# Diffusion in a graphite–electrolyte laminate

## Result

Let a periodic porous electrode have pore fraction $\varepsilon$, impermeable solid, constant pore diffusivity $D$ and a pore part that is connected within the periodic cell, opposite faces being identified, without migration or convection. Let $j_n$ be the molar flux entering the pores per wall area and $a$ the wall area per total volume. To leading order in cell size,

$$\varepsilon\,\partial_t c=\nabla\cdot(\mathbf D_{\rm eff}\nabla c)+a j_n,\qquad D_{{\rm eff},ij}=\frac{D}{|Y|}\int_{Y_p}\Big(\delta_{ij}+\frac{\partial\chi_j}{\partial y_i}\Big)dy .$$

Here $Y$ is the cell and $Y_p$ its pore part. The periodic $\chi_j$ obeys $\nabla^2\chi_j=0$ in $Y_p$ and $\mathbf n\cdot(\mathbf e_j+\nabla\chi_j)=0$ on the walls.

- Laminate: $\varepsilon D$ along the layers, $0$ across.
- Isotropic $\mathbf D_{\rm eff}=D_{\rm eff}\mathbf I$ in $d=2,3$ dimensions: $D_{\rm eff}/D\le (d-1)\varepsilon/(d-\varepsilon)$. In 3D, $\tau=\varepsilon D/D_{\rm eff}\ge(3-\varepsilon)/2$.

## Question

Graphite layers of thickness $h$, each 1500 lattice periods along $c$, alternate with electrolyte gaps $g$ = 500 nm. With $c$ = 6.7076 Å (297 K, listed by Lebedeva 2016), $h$ = 1006 nm and $\varepsilon=g/(g+h)$ = 0.332. How does the diffusive flux along a fixed-size concentration gradient, initially parallel to the layers, respond to each change separately?

1. The gap widens by 20 %, with $h$ fixed.
2. The graphite thickens by 10 %, with $g+h$ fixed.
3. The gradient tilts 20° out of the layers.
4. The solid is rearranged into a 3D isotropic structure, with $\varepsilon$ fixed.

## Answer by reasoning

1. **Rise**, by less than the widening, because the repeat distance grows too.
2. **Fall**, by more than the thickening, because the loss comes out of the thinner gap.
3. **Fall**: only the in-plane gradient component drives flux, and that flux is projected back onto the gradient.
4. **Fall**: the isotropic bound lies below $\varepsilon D$.

Across the layers, changes 1 and 2 leave zero diffusivity.

## Answer by calculation

With $f$ the widening factor, $x$ the fractional thickening and $\theta$ the tilt:

| Change | New flux / old flux | Effect |
|---|---|---|
| 1 | $f/[1+\varepsilon(f-1)]$ | +12.5 % |
| 2 | $1-xh/g$ | −20.1 % |
| 3 | $\cos^2\theta$ | −11.7 % |
| 4 | $\le 2/(3-\varepsilon)$ | a fall of at least 25.0 % |

In change 4, $\tau$ rises from 1 to at least 1.33.

The effective diffusivity, relative to $D$, is plotted against the pore fraction $\varepsilon$ for a laminate along its layers and for the upper bound on 3D isotropic structures. The bound lies below the laminate line at every intermediate $\varepsilon$ and meets it only at 0 and 1. At the marked pore fraction of this laminate, change 4 lowers the relative diffusivity from 0.332 to at most 0.249.

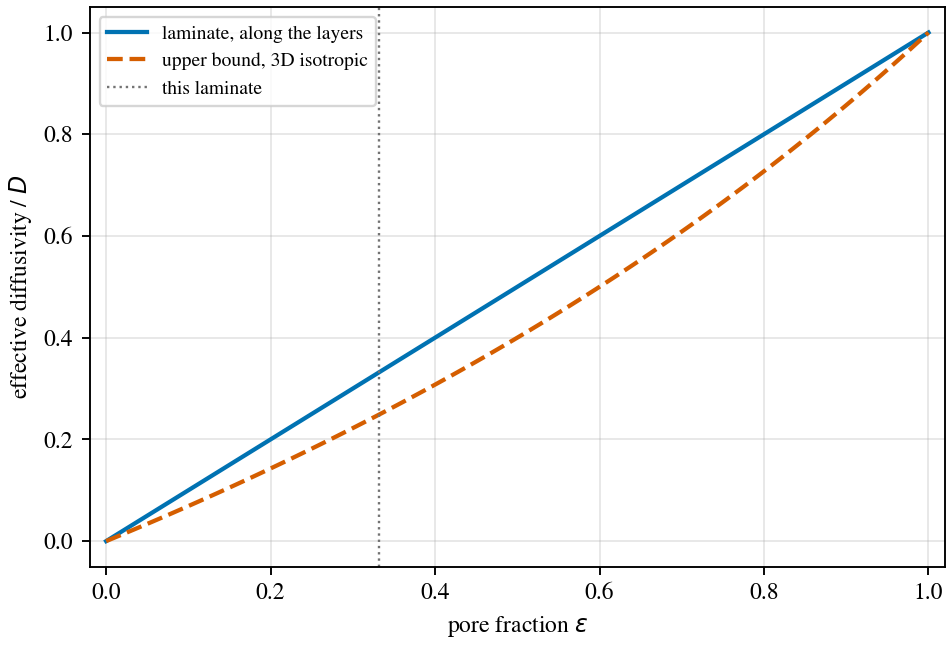

## Proof

**Homogenisation.** Let $\eta$ be the ratio of cell to electrode length, $y=x/\eta$, $j_n=\eta q$, and $c=c_0+\eta c_1+\eta^2c_2+\dots$. Since $Y_p$ is connected, the first two orders give $c_0=c_0(x,t)$ and $c_1=\chi_j\partial_jc_0$, up to a function of $x,t$. Integrating the next order over $Y_p$, with wall influx $q$, and dividing by $|Y|$ gives the stated equation.

**Laminate.** Along the layers $\chi_j=0$; across them $\chi_3=-y_3$ in the gap. The integrands are 1 and 0.

**Bound.** Write $\langle\cdot\rangle$ for the cell average and $m$ for the solid's indicator function. The cell problem is the minimum condition of

$$\boldsymbol\xi\cdot\mathbf D_{\rm eff}\boldsymbol\xi=D\min_\varphi\langle(1-m)|\boldsymbol\xi+\nabla\varphi|^2\rangle ,$$

with $\varphi$ periodic. Taking $\varphi=0$ gives $\boldsymbol\xi\cdot\mathbf D_{\rm eff}\boldsymbol\xi\le\varepsilon D|\boldsymbol\xi|^2$.

For a sharper bound, use $-|\mathbf e|^2\le|\mathbf p|^2-2\mathbf p\cdot\mathbf e$ in the solid, with $\mathbf e=\boldsymbol\xi+\nabla\varphi$ and constant $\mathbf p$. Minimising over the Fourier components of $\varphi$ gives

$$\frac{\boldsymbol\xi\cdot\mathbf D_{\rm eff}\boldsymbol\xi}{D}\le|\boldsymbol\xi|^2+(1-\varepsilon)(|\mathbf p|^2-2\mathbf p\cdot\boldsymbol\xi)-\sum_{\mathbf k\ne0}|\hat m_{\mathbf k}|^2\frac{(\mathbf p\cdot\mathbf k)^2}{|\mathbf k|^2}.$$

Set $\boldsymbol\xi=\mathbf e_i$, $\mathbf p=t\mathbf e_i$ and sum over $i$. Parseval's theorem gives $\sum_{\mathbf k\ne0}|\hat m_{\mathbf k}|^2=\varepsilon(1-\varepsilon)$, so

$$\frac{\operatorname{tr}\mathbf D_{\rm eff}}{D}\le d-2d(1-\varepsilon)t+(1-\varepsilon)(d-\varepsilon)t^2 .$$

The minimum, at $t=d/(d-\varepsilon)$, is $d(d-1)\varepsilon/(d-\varepsilon)$. Isotropy makes the trace $d\,D_{\rm eff}$, which proves the bound.